\section{Island density when attachment to the island edge limits growth}

The density of first-layer islands in a vacuum-deposited organic transistor channel depends on the deposition flux $F$ through an exponent. This page derives that exponent for admolecules that must cross a barrier to join an island, and compares it with the diffusion-limited one.

\subsection{Premises and conventions}

Lengths are in units of the site spacing, with one molecule per site of unit area. Densities are per site, and $F$ is in monolayers per second. The deposited coverage is $\theta=Ft$, the admolecule density is $n$, and the density of stable islands is $N$.

\begin{enumerate}
\item Every arriving molecule becomes an admolecule. Desorption, landing on islands and coalescence are left out.
\item Clusters of up to $i$ molecules are in equilibrium with the admolecules, so clusters of size $i$ have a density proportional to $n^i$ (Walton relation). Adding one molecule makes a stable island. The nucleation rate is therefore $\kappa n^{i+1}$, with $\kappa$ independent of $F$ at fixed temperature.
\item Stable islands are compact and lose no molecules. Molecules held in subcritical clusters or consumed by nucleation are left out of the balance, and a new island starts with zero size.
\item The substrate is bare at $\theta=0$.
\end{enumerate}

The exponent is defined at fixed $\theta$ and temperature by
\begin{equation}
\alpha=\lim_{F\to0}\frac{\ln N}{\ln F}.
\end{equation}

\subsection{Capture by one island}

Take a circular island of radius $R$, with admolecule density $\bar n$ at distance $L$ from its centre. Between $R$ and $L$ the profile is taken as stationary, and deposition inside this ring is left out. The current $J$ into the island is then the same through every circle. With diffusion coefficient $D$ and edge attachment coefficient $k_a$,
\begin{equation}
J=2\pi R\,k_a\,n(R)=\frac{2\pi D\,[\bar n-n(R)]}{\ln(L/R)} .
\end{equation}
Eliminating $n(R)$ gives
\begin{equation}
J=\frac{2\pi R\,k_a\,\bar n}{1+\epsilon},\qquad
\epsilon=\frac{k_aR}{D}\ln\frac{L}{R}.
\label{eq:capture}
\end{equation}
Barrier-limited attachment is the limit $\epsilon\to0$. The admolecule density is then uniform, $\bar n=n$. An island of $s=\pi R^2$ molecules grows as
\begin{equation}
\frac{ds}{dt}=k\,n\,s^{1/2},\qquad k=2\sqrt{\pi}\,k_a .
\end{equation}
With $\rho=s^{1/2}$ this becomes
\begin{equation}
\frac{d\rho}{dt}=\frac{kn}{2},
\label{eq:clock}
\end{equation}
so all islands gain radius at the same rate, whatever their size.

\subsection{Closed rate equations}

Let $M_1$ and $M_2$ be the sums of $\rho$ and $\rho^2$ over all islands, per site. New islands enter with $\rho=0$ and add nothing to either sum. Equation \eqref{eq:clock} and $dt=d\theta/F$ give
\begin{align}
\frac{dn}{d\theta}&=1-\frac{k}{F}\,nM_1, &
\frac{dN}{d\theta}&=\frac{\kappa}{F}\,n^{i+1},\\
\frac{dM_1}{d\theta}&=\frac{k}{2F}\,nN, &
\frac{dM_2}{d\theta}&=\frac{k}{F}\,nM_1 .
\end{align}
Adding the first and last equations gives $n+M_2=\theta$, which is conservation of molecules. No assumption about the distribution of island sizes was needed.

\subsection{Removing the flux}

Set $\theta=ax$, $n=au$, $N=by$ and $M_1=mz$. The parameters disappear from the equations if
\begin{equation}
\frac{kam}{F}=1,\qquad b=\frac{\kappa a^{i+2}}{F},\qquad m=\frac{ka^2b}{F}.
\end{equation}
The first and third conditions give $b=F^2/(k^2a^3)$. Equating this to the second condition gives
\begin{equation}
a=\left(\frac{F^3}{k^2\kappa}\right)^{1/(i+5)},\qquad
b=\frac{F^2}{k^2a^3}\propto F^{(2i+1)/(i+5)} .
\label{eq:scales}
\end{equation}
What remains is, with primes for $d/dx$,
\begin{equation}
u'=1-uz,\qquad y'=u^{i+1},\qquad z'=\tfrac12uy,
\end{equation}
where $u=y=z=0$ at $x=0$. Hence
\begin{equation}
N(\theta)=b\,y(\theta/a).
\label{eq:collapse}
\end{equation}
At fixed $\theta$, lowering $F$ sends $a\to0$ and $x=\theta/a\to\infty$. The exponent therefore depends on how $y$ behaves at large $x$.

\subsection{Nucleation at large reduced coverage}

\textbf{Lower bound on $z$.} In reduced units the oldest island has radius $g(x)=\frac12\int_0^x u\,dx'$, and no island is larger. With $w=M_2/a=x-u$, this gives $w\le gz$. Choose some $x_0>0$ and write $y_0,z_0,g_0$ for the values there. The islands present at $x_0$ have radii of at least $g-g_0$ at any later $x$, so $z\ge y_0(g-g_0)$. Together,
\begin{equation}
x-u=w\le g_0z+\frac{z^2}{y_0}.
\end{equation}
Since $z$ does not decrease, $u'\le1-z_0u$ beyond $x_0$, which keeps $u$ bounded. The left side then grows without limit, and so does $z$. For large enough $x$ we have $g_0z\le z^2/y_0$ and $x-u\ge x/2$, hence
\begin{equation}
z\ge c\sqrt{x},\qquad c=\tfrac12\sqrt{y_0}.
\end{equation}

\textbf{Upper bound on $u$.} It follows that $u'\le1-c\sqrt{x}\,u$. Compare $u$ with $v=C/\sqrt{x}$, for which
\begin{equation}
v'-\left(1-c\sqrt{x}\,v\right)=cC-1-\frac{C}{2x^{3/2}} .
\label{eq:super}
\end{equation}
The right side is non-negative if $C\ge2/c$ and $x^{3/2}\ge1/c$. Start the comparison at such an $x_1$, also large enough for the bound on $z$, and take $C$ large enough that $v(x_1)\ge u(x_1)$. Then $u\le C/\sqrt{x}$ for all $x\ge x_1$.

\textbf{Consequence for $y$.} The nucleation rate obeys
\begin{equation}
y'\le C^{i+1}x^{-(i+1)/2}.
\end{equation}
For $i\ge2$ the integral of the right side converges,
\begin{equation}
\int_X^\infty x^{-(i+1)/2}\,dx=\frac{2}{i-1}\,X^{-(i-1)/2},
\label{eq:tail}
\end{equation}
so $y$ tends to a finite positive constant $y_\infty$, and $N\to b\,y_\infty$. For $i=1$, $y$ grows at most as $\ln x$. This adds at most a term of order $\ln\ln(1/F)$ to $\ln N$, and that term vanishes after division by $\ln F$. In both cases the power of $F$ in $b$ sets the exponent:
\begin{equation}
\boxed{\;\alpha_{\mathrm{att}}=\frac{2i+1}{i+5}\;}\qquad (i\ge1).
\label{eq:result}
\end{equation}

\subsection{The exponent $2i/(i+3)$ and its condition}

A shorter argument starts at a coverage $\theta_1$ that does not depend on $F$. It assumes equal islands, $M_2=\theta$ and a stationary admolecule density. Then $M_1=\sqrt{N\theta}$ and $n=F/(k\sqrt{N\theta})$, so that
\begin{equation}
\frac{dN}{d\theta}=\frac{\kappa F^i}{k^{i+1}}\,(N\theta)^{-(i+1)/2}.
\end{equation}
Separating variables gives
\begin{equation}
N(\theta)^{\frac{i+3}{2}}-N(\theta_1)^{\frac{i+3}{2}}
=\frac{i+3}{2}\,\frac{\kappa F^i}{k^{i+1}}\int_{\theta_1}^{\theta}\theta'^{-(i+1)/2}\,d\theta' .
\label{eq:window}
\end{equation}
If $N(\theta_1)$ may be dropped, then $N\propto F^{2i/(i+3)}$. The difference from \eqref{eq:result} is
\begin{equation}
\frac{2i}{i+3}-\frac{2i+1}{i+5}=\frac{3(i-1)}{(i+3)(i+5)} .
\label{eq:difference}
\end{equation}
For $i=1$ both exponents are $1/2$. For $i\ge2$ a bare substrate gives $N(\theta_1)\to b\,y_\infty$, which falls more slowly with decreasing $F$ than $F^{2i/(i+3)}$. The islands formed before $\theta_1$ then dominate, and dropping them is not justified in the limit $F\to0$.

\subsection{Diffusion-limited growth for comparison}

In the opposite case, take the capture current per island as $\sigma Dn$ with a constant capture number $\sigma$. The stationary density is $n=F/(\sigma DN)$, and
\begin{equation}
\frac{dN}{d\theta}=\frac{\kappa F^i}{(\sigma DN)^{i+1}}
\quad\Rightarrow\quad
N^{i+2}=\frac{(i+2)\,\kappa F^i\,\theta}{(\sigma D)^{i+1}} .
\label{eq:dla}
\end{equation}
The coverage integral converges at its lower end. The onset scales are $a_D=[F^2/(\kappa\sigma D)]^{1/(i+3)}$ and $b_D=F/(\sigma Da_D)$. The ratio of $b_D^{\,i+2}$ to $\kappa F^i\theta/(\sigma D)^{i+1}$ is $a_D/\theta$, which vanishes as $F\to0$. The onset therefore leaves the exponent unchanged, and $\alpha_{\mathrm{diff}}=i/(i+2)$.

\begin{center}
\begin{tabular}{lccc}
 & $i=1$ & $i=2$ & $i=3$\\
\hline
attachment-limited, $(2i+1)/(i+5)$ & 1/2 & 5/7 & 7/8\\
diffusion-limited, $i/(i+2)$ & 1/3 & 1/2 & 3/5
\end{tabular}
\end{center}

Solving each law for $i$ gives the nucleus size that corresponds to a given exponent:
\begin{equation}
i_{\mathrm{att}}=\frac{5\alpha-1}{2-\alpha},\qquad
i_{\mathrm{diff}}=\frac{2\alpha}{1-\alpha}.
\label{eq:inverse}
\end{equation}

\subsection{Numerical illustration: a model of pentacene on silicon dioxide}

All molecular parameters here are assumed, so the results belong to the model and not to the material. The assumed values are $i=3$, $k=$ 10⁵ s$^{-1}$, $\kappa=$ 10⁶ s$^{-1}$, $D=$ 10⁹ site areas per second, and 4 × 10¹⁴ sites per cm$^2$. Two films are grown to $\theta=$ 0.1 at fluxes of 0.01 and 0.1 monolayers per second.

\begin{enumerate}
\item Equation \eqref{eq:scales} gives $a=$ 0.00178 for the slower film and 0.00422 for the faster one. The reduced coverages $\theta/a$ are 56.2 and 23.7.
\item The density scales $b$, multiplied by the site density, are 7.11 × 10⁸ cm$^{-2}$ and 5.33 × 10⁹ cm$^{-2}$.
\item To evaluate $\epsilon$ in \eqref{eq:capture}, set $N=b$, $\pi R^2N=\theta$ and $\pi L^2N=1$. This gives $\epsilon=$ 0.0043 for the slower film and 0.0016 for the faster one, both below one hundredth.
\item In the limiting law $N=b\,y_\infty$ the constant $y_\infty$ cancels from the ratio of the two densities. Raising the flux by a factor of 10 multiplies the island density by 7.50. The diffusion-limited law with the same $i$ gives a factor of 3.98.
\item The slope between the two films is $\alpha=$ 0.875. Equation \eqref{eq:inverse} returns $i_{\mathrm{att}}=$ 3, the value put in. Reading the same slope with the diffusion-limited law would give $i_{\mathrm{diff}}=$ 14.
\end{enumerate}

In this model, assigning the wrong limiting step changes the inferred critical nucleus from 3 to 14 molecules, although the densities are the same.

Solving each exponent law for $i$, as in \eqref{eq:inverse}, gives the two curves plotted here against $\alpha$, with the slope between the two model films, $\alpha=$ 0.875, marked. The diffusion-limited curve lies above the attachment-limited one and rises more steeply, so the error from assigning the wrong limiting step grows with the exponent. At the marked slope the curves read 14 and 3 molecules.

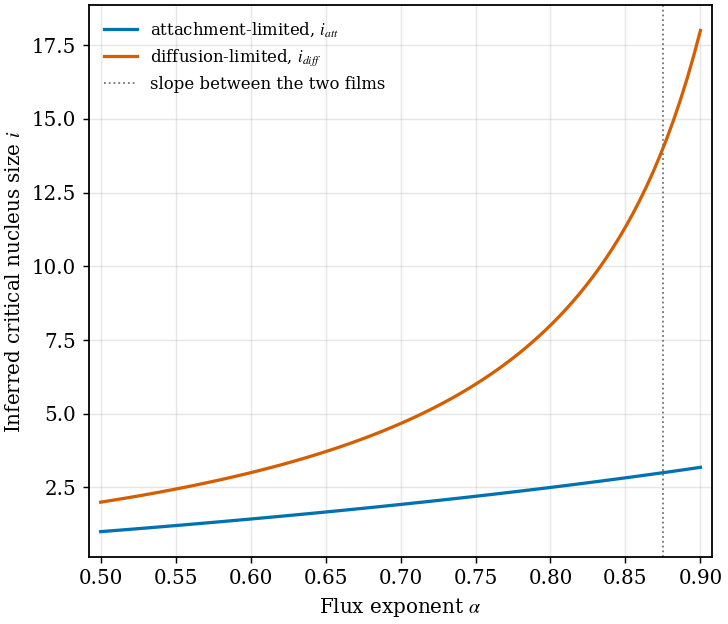

